Appendix. The winding-number formula for the superfluid density

The superfluid density of a Bose fluid is defined by the response of the fluid to slowly moving walls. This appendix expresses that response through the mean square winding number of the imaginary-time paths of the fluid at rest. The formula is then applied to free particles, to the Nelson–Kosterlitz jump in two dimensions, and to a model of a uniform Rb-87 gas near its condensation temperature.

1. Premises and definitions

(i) The system consists of N identical spinless bosons of mass m in a cube of side L in d dimensions, with periodic boundary conditions along each axis. The symbol ρ denotes a mass density, and the total density is ρ = Nm/L^d. The temperature T is positive, β = 1/(k_B T), and λ = (2πħ²β/m)^(1/2) is the thermal wavelength. With R = (r_1, …, r_N), the Hamiltonian and the total momentum are

H = Σ_i p_i²/(2m) + U(R),   P = Σ_i p_i.   (1)

(ii) The interaction U is real, continuous, independent of the velocities and bounded, |U| ≤ U_max. It is periodic in each r_i and symmetric under exchange of particles. It is unchanged when all particles are translated together, so that H commutes with P. It is also unchanged when a rotation or reflection of the cube is applied to all particles.

(iii) The walls act as a reservoir that moves with velocity v and exchanges energy and momentum with the fluid. Their coupling is taken to be weak, so that it fixes the equilibrium state without adding a term to H. That state has a density operator proportional to exp[−β(H − v·P)]. Averages in it are written ⟨…⟩_v, and an average without a subscript refers to v = 0.

(iv) The normal density ρ_n measures the momentum that the walls impart to the fluid, and the superfluid density ρ_s is the remainder:

⟨P⟩_v = L^d ρ_n v + O(v³),   ρ_s = ρ − ρ_n.   (2)

By (ii), inversion makes ⟨P⟩_v odd in v, and the cubic symmetry makes the linear coefficient a scalar. The expansion in v is made at fixed L, and any thermodynamic limit is taken afterwards.

2. The response as a free-energy difference

Since P commutes with H, the Gibbs weight can be differentiated like an ordinary exponential. For Cartesian components α and γ, the derivative of ⟨P_α⟩_v with respect to v_γ at v = 0 is β(⟨P_α P_γ⟩ − ⟨P_α⟩⟨P_γ⟩). The mean momentum vanishes at rest, and the cubic symmetry gives ⟨P_α P_γ⟩ = δ_αγ ⟨P_x²⟩. Comparison with (2) yields

ρ_n = β⟨P_x²⟩/L^d.   (3)

To obtain ρ_s directly, complete the square in each momentum:

H − v·P = H_v − Nmv²/2,
H_v = Σ_i (p_i − mv)²/(2m) + U(R).   (4)

The operator H_v is the energy in the frame of the walls. The constant Nmv²/2 cancels from normalised averages, so H_v generates the state of premise (iii). Define Z_v = Tr exp(−βH_v) and F_v = −k_B T ln Z_v, with the trace taken over symmetric, periodic wave functions. The derivative of a free energy with respect to a parameter is the mean derivative of the Hamiltonian, so

∂F_v/∂v_α = ⟨∂H_v/∂v_α⟩_v = Nm v_α − ⟨P_α⟩_v.   (5)

By (2), the right side is L^d ρ_s v_α + O(v³). Integration from v = 0 gives

F_v − F_0 = ½ L^d ρ_s v² + O(v⁴).   (6)

The velocity can be transferred from the Hamiltonian to the boundary conditions. Write a periodic wave function as Ψ = exp(imv·Σ_i r_i/ħ) Φ. Then p_i − mv acts on Ψ as p_i acts on Φ, and hence H_v acts on Ψ as H acts on Φ. With e_α the unit vector along axis α, the periodicity of Ψ requires

Φ(…, r_i + L e_α, …) = exp(−iθ_α) Φ(…, r_i, …),
θ = mLv/ħ.   (7)

Moving walls are therefore equivalent to a twist of the boundary conditions by the dimensionless vector θ.

3. The free propagator in a periodic box

Consider one particle on one axis, with Hamiltonian h_v = (p − mv)²/(2m). Its eigenfunctions are plane waves with wave numbers q = 2πn/L, where n is an integer. For a parameter τ > 0 of dimension inverse energy, the matrix element ⟨x|exp(−τh_v)|x′⟩ depends on ξ = x − x′ and equals

g(ξ; τ) = (1/L) Σ_q exp[iqξ − τ(ħq − mv)²/(2m)].   (8)

The summand is a Gaussian in q, so the Poisson summation formula applies in the form

(1/L) Σ_q f(q) = Σ_j ∫ (dq/2π) f(q) exp(iqjL),

where j runs over all integers. In the term with index j, put Δ = ξ + jL and substitute q = q′ + mv/ħ. The substitution brings out the factor exp(imvΔ/ħ) and leaves the Fourier transform of exp[−τħ²q′²/(2m)], which is again a Gaussian. Thus

g(ξ; τ) = [m/(2πħ²τ)]^(1/2) Σ_j exp[−mΔ²/(2ħ²τ)] exp(imvΔ/ħ).   (9)

Each term describes a displacement Δ from x′ to one periodic image of x. Its modulus is independent of v, and its phase is proportional to Δ. For N particles in d dimensions the kinetic part of H_v is a sum of commuting operators of this kind, so its propagator is a product of Nd factors (9).

4. The sum over paths and the winding vector

The projector onto symmetric states is the average of the N! permutation operators. In terms of unsymmetrised position states,

Z_v = (1/N!) Σ_σ ∫ dR ⟨σR|exp(−βH_v)|R⟩,   (10)

where σR = (r_σ(1), …, r_σ(N)) and each position is integrated over the cube.

Divide β into M steps τ = β/M and denote the kinetic part of H_v by H_kin. Because U is bounded and exp(−βH_kin) has a finite trace, the Trotter product formula gives exp(−βH_v) as the limit of [exp(−τH_kin) exp(−τU)]^M for M → ∞, and the traces converge as well. Insert a complete set of positions between successive steps. This produces configurations R_0, R_1, …, R_M, with R_0 = R and the closure condition r_(i,M) = r_(σ(i),0).

By (9), the link of particle i from slice s to slice s + 1 carries its own integer image vector j_(i,s) and the displacement

Δ_(i,s) = r_(i,s+1) − r_(i,s) + L j_(i,s),   s = 0, …, M − 1.   (11)

A path configuration C consists of the permutation, all positions and all image vectors. With Σ_C standing for the sums and integrals over these variables, the partition function for M slices is

Z_v(M) = Σ_C A(C) exp[(im/ħ) v·Σ_(i,s) Δ_(i,s)],

A(C) = (1/N!) [m/(2πħ²τ)]^(dNM/2) exp[−Σ_(i,s) mΔ_(i,s)²/(2ħ²τ) − τ Σ_s U(R_s)].   (12)

The weight A(C) is positive and independent of v. It is the weight of the paths of the fluid at rest.

The phase in (12) contains the sum of all displacements. For each particle the position differences in (11) telescope, which leaves

Σ_(i,s) Δ_(i,s) = Σ_i [r_(σ(i),0) − r_(i,0)] + L Σ_(i,s) j_(i,s).

The first sum on the right vanishes, because a permutation reorders the initial positions without changing their total. Hence

W = (1/L) Σ_(i,s) Δ_(i,s) = Σ_(i,s) j_(i,s)   (13)

is a vector of integers, the winding vector. Its component W_α counts the net number of times that the paths, taken together, pass around the box along axis α. With the twist θ of (7), the phase in (12) is exp(iθ·W).

Collecting the configurations with equal W turns (12) into a Fourier series, Z_v(M) = Σ_W Y_W(M) exp(iθ·W), with positive coefficients. Each coefficient converges as M → ∞, since Z_v(M) converges and is bounded in modulus by the convergent sequence Z_0(M).

The moments of W converge too. The interaction factor in A(C) is at most exp(βU_max), so Y_W(M) is at most exp(βU_max) times its value for free bosons. That value is independent of M, because the product formula is an identity for U = 0. It also falls faster than any power of |W|, because the free partition function is a smooth periodic function of θ. By dominated convergence, the limit M → ∞ can be interchanged with the sum over W and with derivatives with respect to θ.

Let averages of functions of W refer to the normalised weight A(C)/Z_0(M) in this limit. Then

Z_v/Z_0 = exp[−β(F_v − F_0)] = ⟨exp(iθ·W)⟩.   (14)

The ratio of partition functions is the characteristic function of the winding vector at rest. Since W is an integer vector, F_v is periodic in each component of v with period 2πħ/(mL). This period shrinks to zero as L grows, which is the reason for expanding in v at fixed L in premise (iv).

5. The winding-number formula

The weight A(C) is invariant under the rotations and reflections of the cube, and these act on W as on a vector. The odd moments of W therefore vanish, and ⟨W_α W_γ⟩ = δ_αγ ⟨W²⟩/d, where W² = Σ_α W_α². Expansion of (14) gives

⟨exp(iθ·W)⟩ = 1 − θ²⟨W²⟩/(2d) + O(θ⁴).

Taking the logarithm and inserting θ = mLv/ħ yields

F_v − F_0 = k_B T m²L²v² ⟨W²⟩/(2dħ²) + O(v⁴).   (15)

Equations (6) and (15) are expansions of the same function. Equating their coefficients of v² gives the winding-number formula

ρ_s = m² k_B T L^(2−d) ⟨W²⟩/(dħ²).   (16)

Division by ρ = Nm/L^d and use of mk_B T/ħ² = 2π/λ² give the superfluid fraction

ρ_s/ρ = 2πc ⟨W²⟩/(dN),   c = L²/λ².   (17)

Under premises (i) to (iv), these equations hold for any N, any L and any T > 0. Equation (16) shows that ρ_s ≥ 0 and equation (3) shows that ρ_n ≥ 0, so the superfluid fraction lies between 0 and 1.

Because the weights are positive, a Monte Carlo chain that samples A(C) estimates ρ_s from the mean of W², extrapolated to M → ∞. Shifting one position by δ, with δ added to the incoming link and subtracted from the outgoing link, leaves the sum (13) unchanged. A chain built from such shifts keeps its initial W. An ergodic chain must therefore also contain moves that change the sum of the image vectors.

The formula carries over to the grand canonical ensemble. Multiply (12) by z^N, with fugacity z = exp(βμ), and sum over N at a chemical potential μ for which the sum converges. This replaces Z_v by the grand partition function Ξ_v, and F_v by the grand potential at fixed μ. Equation (5) keeps its form with N replaced by its mean. That mean is even in v, so its variation does not affect the linear response. Equations (3), (14), (16) and (17) then hold with grand canonical averages, N being the mean particle number at rest.

6. Permutation cycles and free particles

Every permutation decomposes into cycles, and a cycle of length ℓ joins the paths of ℓ particles into one closed loop. The telescoping argument applies to each loop separately. Each loop thus has an integer winding vector w, and W is the sum of these vectors.

For U = 0 the weight factorises over the loops. Integration over the intermediate positions of a loop composes its propagators into a single one with τ = ℓβ and ξ = 0, and the remaining position contributes a factor L^d. By (9), a loop of length ℓ has the total weight

Q_ℓ(θ) = (c/ℓ)^(d/2) Σ_w exp(−πc w²/ℓ) exp(iθ·w).   (18)

A loop that winds once along one axis has the weight exp(−πc/ℓ) relative to a loop that does not wind. In a box with c ≫ 1, this ratio is of order one when ℓ is of order L²/λ² or larger.

The sums in (18) are expressed by two functions of a positive variable y,

Θ(y) = Σ_n exp(−πy n²),
V(y) = Σ_n n² exp(−πy n²)/Θ(y),   (19)

where n runs over all integers. The function V is the variance of a discrete Gaussian distribution, and d ln Θ/dy = −πV. Equating (8) and (9) at ξ = 0 and v = 0 gives Θ(y) = y^(−1/2) Θ(1/y). The logarithmic derivative of this identity is −πV(y) = −1/(2y) + πV(1/y)/y², or

2πy V(y) + (2π/y) V(1/y) = 1.   (20)

For distinguishable particles, the sum over σ and the factor 1/N! are absent from (10), and the rest of the derivation of (16) is unchanged. If the particles are also free, they form N independent loops with ℓ = 1. Then ⟨W_x²⟩ = N V(c), and (17) gives ρ_s/ρ = 2πc V(c).

The same system can be treated in momentum space. A momentum component 2πħn/L has the Boltzmann weight exp(−πn²/c), so (3) gives ρ_n/ρ = (2π/c) V(1/c). By (20) the two fractions add up to 1, as (2) requires. For large c, V(c) approaches 2 exp(−πc). Free distinguishable particles therefore have ρ_s → 0 as L → ∞ at fixed T > 0, and a superfluid density of free bosons that survives this limit must come from permutation cycles.

7. Two dimensions and the Nelson–Kosterlitz jump

For d = 2 the box size drops out of (16), leaving ρ_s = m² k_B T ⟨W_x² + W_y²⟩/(2ħ²).

Take as a further premise that a large square box in the superfluid phase is described by a phase field φ(r), defined modulo 2π, with the free energy ½ K k_B T ∫ |∇φ|² d²r. Bound vortex pairs and short-range fluctuations are absorbed into the dimensionless long-wavelength stiffness K, and free vortices are absent. The Nelson–Kosterlitz relation states that, at a Kosterlitz–Thouless transition of the infinite system, K jumps to zero from the value 2/π that it reaches on the low-temperature side.

Under the twist (7), the phase changes across the box along axis α by 2πI_α − θ_α, where I_α is any integer. Write φ = (2πI − θ)·r/L + φ′, with φ′ periodic. The gradient of φ′ integrates to zero, so the cross term vanishes and

∫ |∇φ|² d²r = |2πI − θ|² + ∫ |∇φ′|² d²r.

The fluctuations of φ′ contribute a factor that is independent of θ and I. Hence

Z_v ∝ Π_α Σ_(I_α) exp[−K(θ_α − 2πI_α)²/2].   (21)

Poisson summation turns each factor into a Fourier series:

Σ_I exp[−K(θ − 2πI)²/2] = (2πK)^(−1/2) Σ_n exp(−½ n²/K) exp(iθn).   (22)

Comparison with (14) shows that W_x and W_y are independent, each with a probability proportional to exp(−½ W_α²/K). Each therefore has the variance V(1/(2πK)). Applying (20) with y = 1/(2πK) gives

⟨W_x²⟩ = ⟨W_y²⟩ = V(1/(2πK)) = K [1 − 4π²K V(2πK)].   (23)

The leading term K is the result of keeping the single term I = 0 in (21), and the correction comes from states in which the phase itself winds around the box. At K = 2/π,

⟨W_x² + W_y²⟩ = (4/π) [1 − 8πV(4)] = 1.27302.   (24)

The Nelson–Kosterlitz jump thus corresponds to 4/π = 1.27324 in the sector I = 0. The average over all sectors of a square box is lower by the relative amount 8πV(4) = 1.75 × 10⁻⁴.

8. Numerical illustration: a uniform Rb-87 gas near T_c

Take bosons in a single internal state, with the Rb-87 mass m = 86.909 amu, in a periodic cube with d = 3. The interaction is assumed to be zero and the ensemble is grand canonical, so the numbers below belong to this ideal-gas model. Write z = exp(−a) with a > 0.

The logarithm of Ξ_v is the sum of −ln[1 − z exp(−βε)] over the one-particle levels ε of H_v. Expand each logarithm in powers of z. The sum of exp(−ℓβε) over the levels is the loop weight (18), so

ln Ξ_v = Σ_(ℓ≥1) (z^ℓ/ℓ) Q_ℓ(θ).   (25)

The mean particle number is z ∂ln Ξ_0/∂z. By (14), ⟨W²⟩ is minus the Laplacian of ln Ξ_v with respect to θ at θ = 0. These derivatives give

N = c^(3/2) Σ_w Σ_ℓ ℓ^(−3/2) exp(−aℓ − πc w²/ℓ),
⟨W²⟩ = c^(3/2) Σ_w w² Σ_ℓ ℓ^(−5/2) exp(−aℓ − πc w²/ℓ).   (26)

The term w = 0 contributes c^(3/2) Li_(3/2)(z) to N, where Li_(3/2)(z) = Σ_ℓ z^ℓ/ℓ^(3/2), and contributes nothing to ⟨W²⟩. For w ≠ 0 the summands, continued by zero to ℓ ≤ 0, are smooth functions of ℓ. Poisson summation then turns each sum over ℓ into a series of integrals, with a replaced by a + 2πij for integer j. With ℓ = cu and κ = 2(πac)^(1/2), the integrals for j = 0 are

∫₀^∞ u^(−3/2) exp[−κ²u/(4π) − πw²/u] du = exp(−κ|w|)/|w|,
∫₀^∞ u^(−5/2) exp[−κ²u/(4π) − πw²/u] du = (1 + κ|w|) exp(−κ|w|)/(2π|w|³).   (27)

The second follows from the first by differentiation with respect to w². For j ≠ 0, κ is replaced by 2[πc(a + 2πij)]^(1/2), whose real part is at least 2π(c|j|)^(1/2). The exponential factor in those terms is therefore at most exp(−2π√c) in modulus. This bound is 6.3 × 10⁻¹⁷ for the smallest c used below, and the terms with j ≠ 0 are dropped.

Define the lattice sum S(κ) = Σ_(w≠0) exp(−κ|w|)/|w| and the phase-space density D = Nλ³/L³. Equations (26) become

D = Li_(3/2)(exp(−a)) + S(κ)/√c,   a = κ²/(4πc),   (28)

⟨W²⟩ = [S(κ) − κS′(κ)]/(2π),   (29)

where S′ = dS/dκ. The right side of (28) decreases monotonically from infinity to zero as κ increases, so it fixes κ uniquely. Equations (29) and (17) then give the superfluid fraction. The condensation temperature T_c of the infinite system is defined by D = ζ(3/2), with ζ the Riemann zeta function. At fixed density, D = ζ(3/2)(T_c/T)^(3/2).

The limit L → ∞ has three cases. Below T_c, equation (28) forces S to grow as √c, so κ → 0. The lattice sum then approaches its integral 4π/κ², and (29) approaches 3S/(2π). Equation (17) becomes ρ_s/ρ = S/(D√c), which by (28) tends to 1 − (T/T_c)^(3/2). Above T_c, the quantity a tends to a positive constant, κ grows in proportion to L, and ⟨W²⟩ vanishes exponentially.

At T_c, use the expansion Li_(3/2)(exp(−a)) = ζ(3/2) − 2(πa)^(1/2) + O(a), in which 2(πa)^(1/2) = κ/√c. Equation (28) reduces to S(κ) = κ as c → ∞. Its root is κ = 1.946, and (29) gives the finite limit ⟨W²⟩ = 1.203. By (17), the superfluid fraction at T_c then vanishes as 0.965 λ/L.

Now fix the number density at 10 atoms per μm³. The condensation temperature is T_c = 85.8 nK, where λ = 0.639 μm. Boxes of side L₁ = 4 μm and L₂ = 8 μm hold on average 640 and 5120 atoms.

In the smaller box at T_c, equation (28) gives κ = 1.964, and (29) gives ⟨W²⟩ = 1.174. The winding-number formula (16) yields ρ_s = 2.17 × 10⁻⁷ kg/m³, out of a total density ρ = 1.44 × 10⁻⁶ kg/m³. The superfluid fraction is ρ_s/ρ = 0.15047.

Equation (3) checks this value without reference to paths. The level with integer vector n has the mean occupation f_n = 1/[exp(a + πn²/c) − 1], and the occupations fluctuate independently with variances f_n(1 + f_n). Expanding each variance as Σ_ℓ ℓ z^ℓ exp(−πℓn²/c) and summing over n gives

ρ_n/ρ = [2π/(cN)] Σ_n n_x² f_n(1 + f_n) = [2π/(cN)] Σ_ℓ ℓ z^ℓ Θ(ℓ/c)³ V(ℓ/c).   (30)

For the same box and temperature this sum is ρ_n/ρ = 0.84953, and the two fractions add up to 1. The fraction of atoms in the zero-momentum level is f_0/N = 0.198, which is larger than ρ_s/ρ. The condensate fraction and the superfluid fraction are thus distinct quantities in the finite box.

Solving (28) at five temperatures gives the following values. The last column is the limit L → ∞.

T/T_c   ⟨W²⟩(L₁)   ⟨W²⟩(L₂)   ρ_s/ρ(L₁)   ρ_s/ρ(L₂)   ρ_s/ρ(∞)
0.90    2.329      3.556      0.269       0.205       0.146
0.95    1.715      2.291      0.209       0.139       0.074
1.00    1.174      1.189      0.150       0.076       0
1.05    0.720      0.375      0.097       0.025       0
1.10    0.376      0.058      0.053       0.004       0

At each listed temperature the superfluid fraction is smaller in the larger box and lies above its infinite-volume limit. The mean square winding number increases with box size at the two temperatures below T_c and decreases with box size at the two above it. The curves of ⟨W²⟩ against temperature for the two boxes therefore cross between 0.95 T_c and 1.05 T_c, an interval that contains the condensation temperature of the infinite model gas.

The superfluid fraction of a finite box stays positive through T_c, whereas its limit for L → ∞, drawn as a line, falls as 1 − (T/T_c)^(3/2) and is zero from T_c upward. The points are the tabulated values for L₁ = 4 μm and L₂ = 8 μm at the fixed density of 10 atoms per μm³. At T_c, doubling the side roughly halves the fraction, from 0.150 to 0.076, in line with its decay as λ/L.

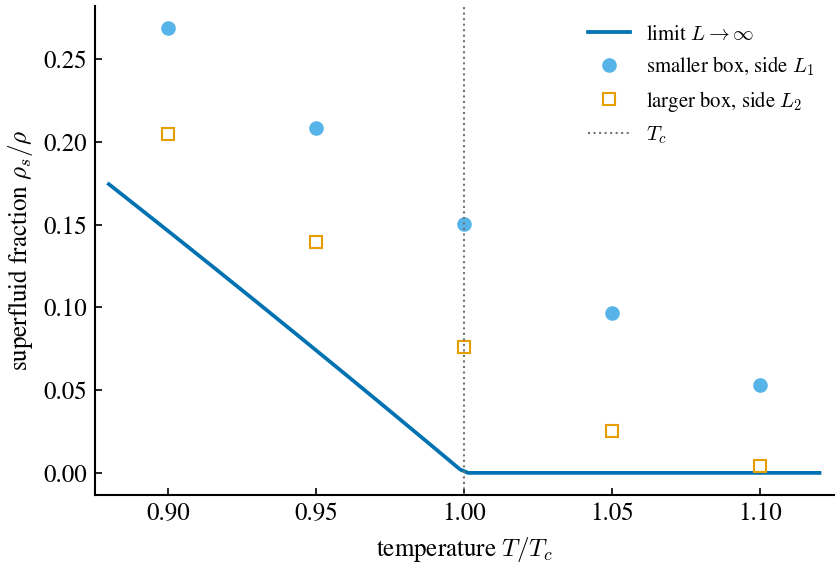

